# Reversible stress change on growth interruption

## Question

A polycrystalline Al film is sputtered at low gas pressure. When the flux stops, its stress changes by $A$ with time constant $\tau$, and the substrate curvature changes by $\Delta\kappa$. Predict the sign and size of the effect when:

- (a) the deposition rate doubles;
- (b) the pressure is lowered, modelled as bombardment that creates extra adatoms;
- (c) the growth temperature is raised;
- (d) the film is twice as thick;
- (e) the grains are twice as wide;
- (f) film and substrate cool suddenly as the flux stops;
- (g) an extra compression is locked into the grains once.

## Premises

1. Tension is positive. The film is linearly elastic, with uniform equibiaxial stress $\sigma$, biaxial modulus $M$ and atomic volume $\Omega$.
2. Grains are square columns of width $L$ and height $h$, so the boundary length per film area is $2/L$. Both $h$ and $L$ are fixed during a transient.
3. Diffusion along the boundaries is fast enough to give them a single chemical potential $\mu_b$.
4. The surface is a reservoir with $\mu_s=\mu_r+kT\ln S$, where $k$ is Boltzmann's constant. The supersaturation $S$ is 1 at rest, follows the flux instantly and is unaffected by exchange with the boundaries.
5. Exchange is linear: atoms enter unit length of boundary at the rate $\Gamma(\mu_s-\mu_b)/kT$.

## Stress and kinetics

Insert $N$ atoms per film area, shared equally between the two sets of boundaries. They add a stress-free strain $\tfrac{1}{2}N\Omega/h$ in each in-plane direction, so

$$\sigma=\sigma_i-\frac{1}{2}\,\frac{M\Omega N}{h},$$

where $\sigma_i$ is the stress at $N=0$. The elastic energy per area is $h\sigma^2/M$. Its derivative with respect to $N$ is $-\sigma\Omega$, hence

$$\mu_b=\mu_0-\sigma\Omega,$$

with $\mu_0$ the value at zero stress.

Exchange stops when $\mu_b=\mu_s$. At rest this gives $\sigma_r=(\mu_0-\mu_r)/\Omega$, taken to be the same in all cases. During growth it gives

$$\sigma_g=\sigma_r-A,\qquad A=\frac{kT}{\Omega}\ln S. \tag{1}$$

The boundary length per area and the linear exchange law give $dN/dt=(2\Gamma/L)(\mu_s-\mu_b)/kT$. In terms of stress,

$$\frac{d\sigma}{dt}=-\frac{\sigma-\sigma_\infty}{\tau},\qquad \tau=\frac{kT\,hL}{M\Omega^2\Gamma}, \tag{2}$$

where $\sigma_\infty=\sigma_g$ with the flux on and $\sigma_\infty=\sigma_r$ with it off. Stopping steady growth at $t=0$ gives

$$\sigma(t)=\sigma_r-A\,e^{-t/\tau}.$$

Atoms leave the boundaries and the stress moves in the tensile direction. Restarting the flux returns it to $\sigma_g$ with the same $\tau$, so the change is reversible.

For a thin film on a thick elastic substrate with small deflection, Stoney's formula applies. Let the substrate have biaxial modulus $M_s$ and thickness $h_s$, and count curvature positive when the film side is concave. The curvature step and its initial slope are

$$\Delta\kappa=\frac{6Ah}{M_sh_s^2},\qquad \dot\kappa_0=\frac{\Delta\kappa}{\tau}=\frac{6M\Omega\Gamma\ln S}{M_sh_s^2L}. \tag{3}$$

## Supersaturation

A growth rate $R$ supplies the atom flux $F=R/\Omega$. Bombardment moves a further $Y$ atoms per deposited atom from steps onto terraces, uniformly, and implants none.

Treat the steps as stationary sinks, a distance $\ell$ apart, that hold the adatom density $n$ at its equilibrium value $n_e$. With diffusivity $D$, the steady equation $Dn''+(1+Y)F=0$ gives

$$n(y)=n_e+\frac{(1+Y)F\,y(\ell-y)}{2D}.$$

Take the adatoms as dilute and let the boundaries see the terrace average $\bar n$, so that $S=\bar n/n_e$. Write $Dn_e=\nu e^{-E/kT}$, where $E$ is the sum of the adatom formation and migration energies. Then

$$S=1+u,\qquad u=\frac{(1+Y)R\ell^2}{12\nu\Omega}\,e^{E/kT}. \tag{4}$$

The exchange is also activated, $\Gamma\propto e^{-E_x/kT}$. The quantities $\ell$, $\nu$, $M$ and $\Omega$ are held constant throughout.

## Prediction by reasoning

The sensitivity of the amplitude to the adatom excess is

$$g=\frac{\partial\ln A}{\partial\ln u}=\frac{u}{(1+u)\ln(1+u)}.$$

Since $\ln(1+u)>u/(1+u)$ for $u>0$, it obeys $0<g<1$.

**(a) Rate.** More adatoms raise $\mu_s$, and more compression is needed to balance it. Because $1+u<1+2u<(1+u)^2$, $A$ rises but less than doubles. Equation (2) contains no $R$ in $\tau$, so the time constant stays.

**(b) Pressure.** Bombardment multiplies $u$ by $1+Y$. Since $g<1$, $A$ rises by less than this factor. The time constant stays.

**(c) Temperature.** The prefactor $kT$ rises, but $u$ falls because $Dn_e$ grows. From (1), (2) and (4),

$$\frac{\partial\ln A}{\partial\ln T}=1-\frac{gE}{kT},\qquad \frac{\partial\ln\tau}{\partial\ln T}=1-\frac{E_x}{kT}.$$

Heating reduces $A$ where $gE>kT$ and shortens $\tau$ where $E_x>kT$.

**(d) Thickness.** The balance of chemical potentials contains no $h$, so $A$ stays. Twice as many atoms must pass through the same boundary length. Both $\tau$ and $\Delta\kappa$ double, and $\dot\kappa_0$ stays.

**(e) Grain width.** The same number of atoms must pass through half the boundary length. Thus $A$ and $\Delta\kappa$ stay, $\tau$ doubles and $\dot\kappa_0$ halves.

**(f) Cooling.** With linear expansion coefficients $\alpha_f>\alpha_s$ for film and substrate, a drop $\delta T$ adds at once the tension $\sigma_{th}=M(\alpha_f-\alpha_s)\,\delta T$. Equation (2) then gives

$$\sigma(t)=\sigma_r-(A-\sigma_{th})\,e^{-t/\tau'},$$

with $\tau'$ evaluated at the lower temperature. The total change is still $A$. For $\sigma_{th}<A$ part of it becomes instantaneous, and for $\sigma_{th}>A$ the stress overshoots $\sigma_r$ and relaxes back in the compressive direction.

**(g) Locked-in compression.** Neither (1) nor (2) contains $\sigma_i$. Lowering it by $\delta\sigma_i$ expels $\frac{2}{M\Omega}\,h\,\delta\sigma_i$ atoms per area from the boundaries. After that transient, $\sigma_g$, $A$ and $\tau$ are as before.

## Calculation

Assume that in every grain a body diagonal of the cubic cell is normal to the film. In the cube axes, an equibiaxial stress in the film plane has diagonal components $2\sigma/3$ and off-diagonal components $-\sigma/3$. Equating its elastic energy density to $\sigma^2/M$ gives

$$\frac1M=\frac{2}{3(C_{11}+2C_{12})}+\frac{1}{6C_{44}}.$$

The compiled room-temperature values for Al (Blaschke) are $C_{11}$ = 106.75 GPa, $C_{12}$ = 60.41 GPa and $C_{44}$ = 28.34 GPa. They give $M$ = 114 GPa.

The reference conditions are $T$ = 300 K, $R$ = 0.5 nm/s, $h$ = 100 nm and $Y=0$. The following parameters are assumed, so the results are those of the model:

- Film: $\Omega$ = 0.017 nm³ and $L$ = 50 nm.
- Surface: $\ell$ = 10 nm, $\nu$ = 10¹² s⁻¹ and $E$ = 0.55 eV.
- Exchange: $\Gamma$ = 100 nm⁻¹ s⁻¹ at the reference temperature, and $E_x$ = 0.5 eV.
- Substrate: $M_s$ = 180 GPa, $h_s$ = 0.2 mm and $\alpha_s$ = 3 ppm/K.
- Bombardment in case (b): $Y$ = 0.5.

At the reference state $kT/\Omega$ = 244 MPa and $g$ = 0.842.

| Case | $S$ | $A$ (MPa) | $\tau$ (s) | $\Delta\kappa$ (m⁻¹) | $\dot\kappa_0$ (m⁻¹ s⁻¹) |
|---|---|---|---|---|---|
| Reference | 1.43 | 86.4 | 6.31 | 0.00720 | 0.00114 |
| (a) $R$ doubled | 1.85 | 150 | 6.31 | 0.0125 | 0.00198 |
| (b) $Y$ = 0.5 | 1.64 | 120 | 6.31 | 0.0100 | 0.00159 |
| (c) 330 K | 1.06 | 16.0 | 1.20 | 0.00133 | 0.00111 |
| (d) $h$ doubled | 1.43 | 86.4 | 12.6 | 0.0144 | 0.00114 |
| (e) $L$ doubled | 1.43 | 86.4 | 12.6 | 0.00720 | 5.70 × 10⁻⁴ |

**Cases (a) and (b).** The amplitude rises by factors of 1.74 and 1.39, both within the predicted bounds.

**Case (c).** The logarithmic derivatives at the reference state are −16.9 for $A$ and −18.3 for $\tau$. Over the full temperature step, $A$ falls by a factor of 5.40 and $\tau$ by 5.27. These nearly cancel in $\dot\kappa_0$, which is multiplied by 0.977.

**Case (f).** Take $\delta T$ = 5 K and the compiled value $\alpha_f$ = 23.1 ppm/K (Kaye and Laby). The instantaneous step is 11.4 MPa. The remaining 75.0 MPa follows with the longer time constant $\tau'$ = 8.62 s.

**Case (g).** An extra compression of 100 MPa expels 10.4 atoms per nm².

The plot below shows $\sigma(t)-\sigma_r$ after the flux stops, for the reference state and for cases (a) to (f), each of which changes one condition and keeps the others at their reference values. A doubled rate or bombardment with $Y$ = 0.5 deepens the initial compression at the same $\tau$, doubling $h$ or $L$ slows the relaxation at the same $A$, and growth at 330 K makes the change both smaller and faster. The curve for cooling by 5 K starts 11.4 MPa above the reference, owing to the instantaneous thermal step, and then crosses it because $\tau'>\tau$.

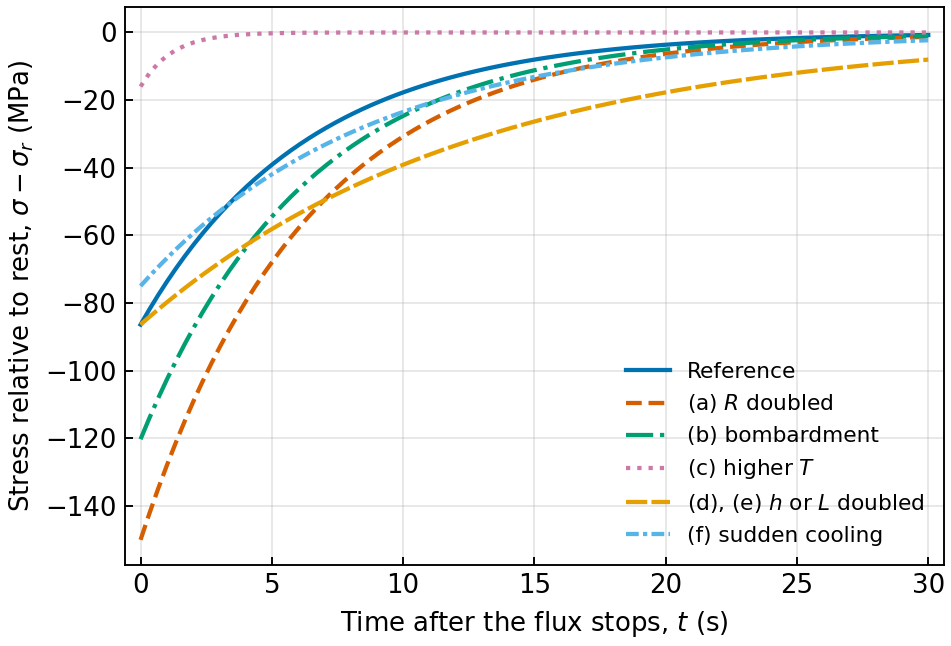

**Consistency with the premises.** Fixed geometry requires the fractional thickening in one time constant, $P=R\tau/h$, to be small. The reservoir premise requires the peak exchange rate $\frac{2}{M\Omega}\,\frac{hA}{\tau}$ to be a small fraction $Q$ of $F$, where $Q=\frac{2}{P}\,\frac{A}{M}$. At the reference state $P$ = 0.032 and $Q$ = 0.048. Both stay below a tenth in every row of the table.